# Appendix: Response of the Mehrstellen Laplacian error to changes of grid and model

## A.1 The operator pair

Take a periodic cubic grid of spacing $h$, and let $D_i$ be the second difference with weights $(1,-2,1)$ along axis $i$. Formulas are in Hartree atomic units. The Mehrstellen discretisation replaces $\nabla^2u=f$ by $Au=Bf$, with

$$A=\frac1{h^2}\Big(\sum_iD_i+\frac16\sum_{i<j}D_iD_j\Big),\qquad B=1+\frac1{12}\sum_iD_i .$$

Multiplied out, $6h^2A$ has weight $-24$ at the centre, 2 at each of the six face neighbours and 1 at each of the twelve edge neighbours. The operator $12B$ has weight 6 at the centre and 1 at each face neighbour. For a real local potential $V$, the Schrödinger equation $\nabla^2\psi=2(V-\varepsilon)\psi$ becomes

$$\big(-\tfrac12A+BV\big)\psi=\varepsilon B\psi . \tag{1}$$

On a plane wave of wave vector $\mathbf k$, $D_i$ acts as the factor $-s_i^2$, where $s_i=2\sin(k_ih/2)$. Put $S=\sum_is_i^2$ and $P=\sum_{i<j}s_i^2s_j^2$. Then $B$ has the eigenvalue $b=1-S/12$, and $-B^{-1}A$ has the eigenvalue $k_{\rm eff}^2$ given by

$$(k_{\rm eff}h)^2=\frac{S-P/6}{1-S/12}. \tag{2}$$

Since $s_i^2\le4$, $b$ is positive unless all three $|k_ih|$ equal $\pi$. We take an odd number of points per side, which excludes that wave and makes $B$ positive definite. The $D_i$ are real, symmetric and mutually commuting, so $B^{-1}A$ is symmetric. Equation (1) is therefore equivalent to the eigenproblem of the real symmetric matrix $-\tfrac12B^{-1}A+V$, and its eigenvalues are real.

## A.2 The leading error

Write $\theta=kh$, $\mathbf n=\mathbf k/k$ and $m_j=\sum_in_i^j$. Expanding the sines gives

$$S=\theta^2-\frac{m_4}{12}\theta^4+\frac{m_6}{360}\theta^6+O(\theta^8),\qquad P=\frac{1-m_4}{2}\theta^4-\frac{m_4-m_6}{12}\theta^6+O(\theta^8).$$

In the difference $S-P/6-\theta^2(1-S/12)$ the terms in $\theta^2$ and $\theta^4$ cancel. The term in $\theta^6$ yields

$$\frac{k_{\rm eff}^2}{k^2}-1=c\,\theta^4+O(\theta^6),\qquad c=\frac{m_4}{144}-\frac{m_6}{90}, \tag{3}$$

so the scheme is of fourth order. Along an axis, as in one dimension, Eq. (2) reduces to $(k_{\rm eff}h)^2=s^2/(1-s^2/12)$ with $s=2\sin(\theta/2)$, and the leading relative error is $-(kh)^4/240$.

The five-point stencil has weights $(-1,16,-30,16,-1)/(12h^2)$ along each axis, which is the operator $(D_i-D_i^2/12)/h^2$. Its dispersion and the coefficient that replaces $c$ are

$$(k_{\rm eff}h)^2=\sum_i\Big(s_i^2+\frac{s_i^4}{12}\Big),\qquad c_5=-\frac{m_6}{90}. \tag{4}$$

Along an axis its leading relative error is $-(kh)^4/90$.

## A.3 Reference case and question

Aluminium is modelled as a free-electron gas with an assumed valence $Z$ = 3 and four atoms in an fcc cube of assumed edge $a$ = 0.4 nm. All numerical results below belong to this model. The Fermi wave number is $k_F=(12\pi^2Z)^{1/3}/a$ = 17.7 nm⁻¹, and $\varepsilon_F=k_F^2/2$ = 11.9 eV. The periodic box is taken large enough for $\mathbf k$ to be treated as continuous.

With $N$ = 9 grid intervals per cube edge, $h=a/N$ = 0.0444 nm and $\theta_F=k_Fh$ = 0.787. The error of a level at $k=k_F$ is

$$\Delta=\tfrac12\big(k_{\rm eff}^2-k_F^2\big)\simeq c\,\varepsilon_F\theta_F^4 . \tag{5}$$

Predictions use the leading term, and calculations use Eq. (2) or (4) without expansion. For the reference state, with $\mathbf k$ along [100] and $V=0$, the predicted error is −19.1 meV and the calculated error is −19.5 meV.

How does $\Delta$ respond, in sign and size, when one condition is changed and the others are held?

## A.4 The grid is refined

**Prediction.** Raising $N$ to 15 leaves $c$ and $\varepsilon_F$ unchanged, while $\theta_F\propto1/N$. The error stays negative and is multiplied by the fourth power of the ratio of spacings, 0.130. The level thus rises towards its continuum value.

**Calculation.** Equation (2) gives $\Delta$ = −2.50 meV, which is 0.128 times the reference error.

## A.5 The wave vector is rotated

**Prediction.** If $\mathbf n$ has $q$ components of equal magnitude and the rest are zero, then $m_4=1/q$ and $m_6=1/q^2$. The negative term of $c$ falls faster with $q$ than the positive term:

$$c=\frac{5q-8}{720\,q^2}.$$

The error should change sign and shrink in magnitude on going from [100] to [110] or [111].

For the average over directions, each $n_i$ is uniformly distributed on $[-1,1]$, so $\langle m_4\rangle=3/5$ and $\langle m_6\rangle=3/7$. Hence $\langle c\rangle=1/240-1/210$, which is one seventh of the axial value $-1/240$.

**Calculation.** The last row comes from numerical integration over the sphere $k=k_F$.

| Direction | $240\,c$ | Predicted $\Delta$ (meV) | Calculated $\Delta$ (meV) |
|---|---|---|---|
| [100] | $-1$ | −19.1 | −19.5 |
| [110] | $+1/6$ | 3.18 | 3.12 |
| [111] | $+7/27$ | 4.95 | 5.06 |
| Average | $-1/7$ | −2.73 | −2.85 |

Both signs occur, so the eigenvalues of Eq. (1) are in general neither upper nor lower bounds on the continuum levels. The [111] and [100] states, degenerate in the continuum, are split by 24.6 meV.

## A.6 The five-point stencil is substituted

**Prediction.** Equations (3) and (4) give $c_5-c=-m_4/144<0$, so at leading order the substitution lowers the level in every direction. Because $c_5<0$, errors from different directions no longer compensate. The error should grow by a factor $240/90=8/3$ along [100], but by a factor 8 in the average, where $\langle c_5\rangle=-1/210$.

**Calculation.** Let $\Delta_5$ be the error obtained with Eq. (4).

| Direction | Predicted $\Delta_5$ (meV) | Calculated $\Delta_5$ (meV) | $c_5/c$ | Calculated $\Delta_5/\Delta$ |
|---|---|---|---|---|
| [100] | −50.9 | −48.2 | $8/3$ | 2.47 |
| [110] | −12.7 | −12.4 | $-4$ | −3.97 |
| [111] | −5.66 | −5.55 | $-8/7$ | −1.10 |
| Average | −21.8 | −20.9 | $8$ | 7.33 |

Each predicted energy in the two tables lies within a tenth of its calculated value. At leading order, the five-point stencil matches the average Mehrstellen error when its spacing is smaller by a factor $8^{1/4}$, which takes $8^{3/4}$ = 4.76 times as many grid points.

The plot below follows $\Delta$ and $\Delta_5$ at $k=k_F$ and $N$ = 9 as $\mathbf k$ turns through an angle $\chi$ from [100], through [111], to [011], which is equivalent to [110]. The Mehrstellen error changes sign between [100] and [111], whereas the five-point error is negative along the whole path. The leading terms stay close to the calculated curves, with the largest gap for the five-point stencil along [100].

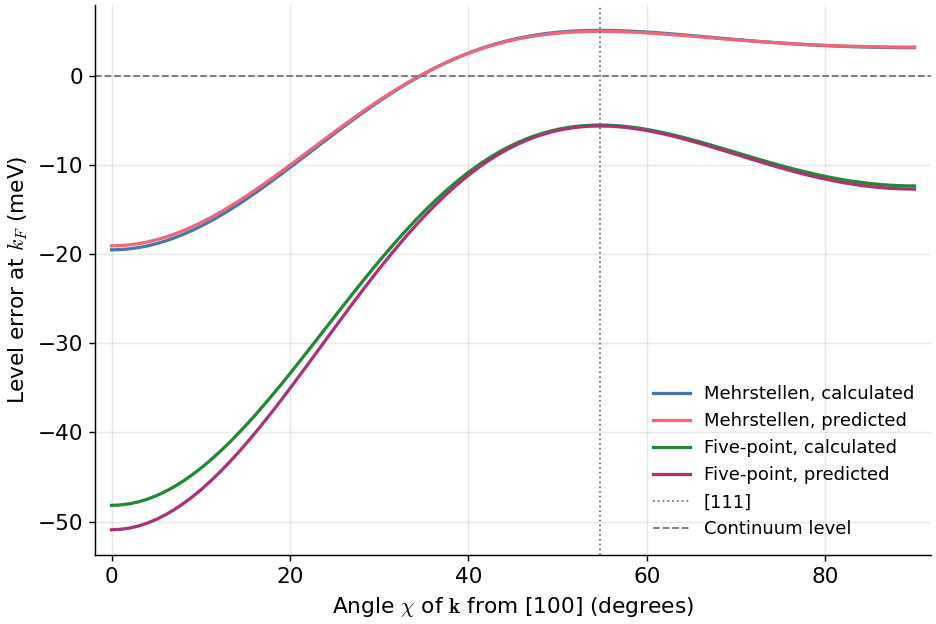

## A.7 The metal is compressed or heated

Let $a\to a(1+\eta)$ at fixed electron number per cube. Linear elasticity of a cubic crystal under hydrostatic pressure $p$ gives $\eta=-p/(C_{11}+2C_{12})$. The compiled room-temperature values for Al (Blaschke) are $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa.

Heating is taken to act through the strain $\eta=\alpha_L\,\delta T$, with $\alpha_L$ held at its compiled room-temperature value of 23.1 ppm/K (Kaye and Laby).

**Prediction.** Since $k_F\propto1/a$, compression makes the negative error larger in magnitude and heating makes it smaller. The size depends on what the grid does.

- At fixed $N$ the grid deforms with the crystal and $\theta_F$ is unchanged. Then $\Delta\propto\varepsilon_F\propto a^{-2}$, and its fractional change is $-2\eta$ to first order.
- At fixed $h$, with the number of points in the large box adjusted, Eq. (5) gives $\Delta\propto k_F^6\propto a^{-6}$. The fractional change is $-6\eta$, three times as large.

**Calculation.** The last four columns give the fractional change of $\Delta$ along [100].

| Change | $\eta$ (%) | Fixed $N$, predicted (%) | Fixed $N$, calculated (%) | Fixed $h$, predicted (%) | Fixed $h$, calculated (%) |
|---|---|---|---|---|---|
| $p$ = 1 GPa | −0.439 | 0.879 | 0.885 | 2.64 | 2.70 |
| $\delta T$ = 100 K | 0.231 | −0.462 | −0.460 | −1.39 | −1.38 |

## A.8 The zero of energy is moved

Measure energies from the vacuum level by adding the constant potential $V_0=-(\varepsilon_F+W)$. With the compiled Al(100) work function $W$ = 4.31 eV (Tran 2019), the model has $V_0$ = −16.3 eV.

**Prediction.** In Eq. (1) the term $BV_0$ has the same form as $\varepsilon B$. Every level therefore shifts by $V_0$, and the discretisation error is unchanged.

If $BV$ is replaced by $V$, a plane wave instead has $\varepsilon=k_{\rm eff}^2/2+V_0/b$. This adds the error

$$V_0\Big(\frac1b-1\Big)\simeq\frac{V_0\,\theta_F^2}{12},$$

which is negative and of second order in $h$. Its predicted value is −0.839 eV, and the refinement of Section A.4 should multiply it by 0.360.

**Calculation.** With $b=1-s^2/12$ along [100], the added error is −0.838 eV, or 42.9 times the reference error. Refinement multiplies it by 0.361, against 0.128 for the error of Eq. (1). Omitting $B$ from the potential term thus lowers the order of the eigenvalue error from four to two.